# How far does an atom wander before it is caught?

Atoms land at random on a cold crystal surface and hop about as *adatoms*. When two meet, they form an island, which stays put and captures later arrivals. The figure follows this process in a model with a triangular lattice at 110 K, using rough parameters in the range of rhodium on Rh(111). Islands are treated as points that never break up, and no atom evaporates.

Here $F$ is the number of atoms arriving per site per second, and $D$ is the diffusion coefficient in site areas per second. The capture number $\sigma$ measures how effectively an island collects adatoms. Each adatom makes $\Gamma = 2\sqrt3\,D$ hops per second.

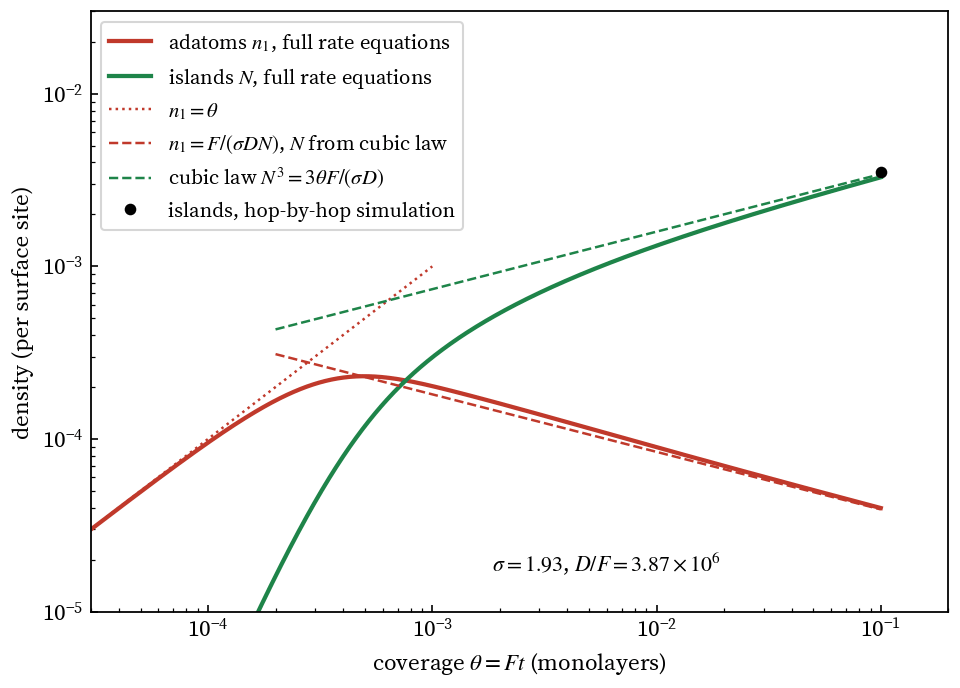

## Question

Deposition has reached a coverage of 0.1 monolayer. About how many hops does a newly landed atom make, on average, before it joins an island or pairs with another adatom?

- **A.** 150
- **B.** 300
- **C.** 540
- **D.** 3100

## Answer: C

No curve shows a lifetime, but the solid red one contains it. In a steady flow, the mean time spent in a store is the amount stored divided by the inflow. A bathtub holding 100 litres, fed and drained at 10 litres a minute, keeps its water for 10 minutes on average.

The store here is the adatom density $n_1$, and the inflow is $F$. At the right-hand end of the solid red curve, the density changes so little per deposited atom that losses almost exactly match arrivals. An adatom therefore survives for $n_1/F$ and makes

$$\Gamma\,\frac{n_1}{F} = 2\sqrt3\,\frac{D}{F}\,n_1 \approx 1.34\times10^{7}\,n_1$$

hops. Read the height of that red endpoint, between the labels $10^{-5}$ and $10^{-4}$, and multiply: the result is close to 540.

**Why not A?** This is $n_1D/F$, without the factor $2\sqrt3$. It counts site areas of diffusion instead of hops. On this lattice an atom makes about 3.5 hops for each site area by which $D$ measures its spreading.

**Why not B?** This is $1/N$, the number of surface sites per island, from the right-hand end of the solid green curve. It would be the answer if the atom needed, on average, one hop for every site in an island's share of the surface. A random walker has no such economy: it keeps stepping back onto sites it has already searched. Comparing B with C gives the cost, about 1.8 hops per site. In the rate equations, this cost enters through $\sigma$, since $2\sqrt3/1.93\approx1.8$. In two dimensions it grows only logarithmically as the islands move further apart.

**Why not D?** This applies the right method at the wrong moment, the maximum of the solid red curve. There the adatom density is momentarily constant, so arrivals and losses balance exactly, and an atom does make about 3100 hops. But the coverage is then only about $5\times10^{-4}$, and islands are scarce.

The way a walk ends is different there too. The model gives adatoms and islands the same capture number, and the losses to pairing and to islands stand in the ratio $2n_1:N$. Directly below the red maximum, the green curve is at about half the red height, so the ratio is roughly 4:1: most walks end at another wandering atom. By a coverage of 0.1, green lies far above red, and nearly all walks end at an existing island.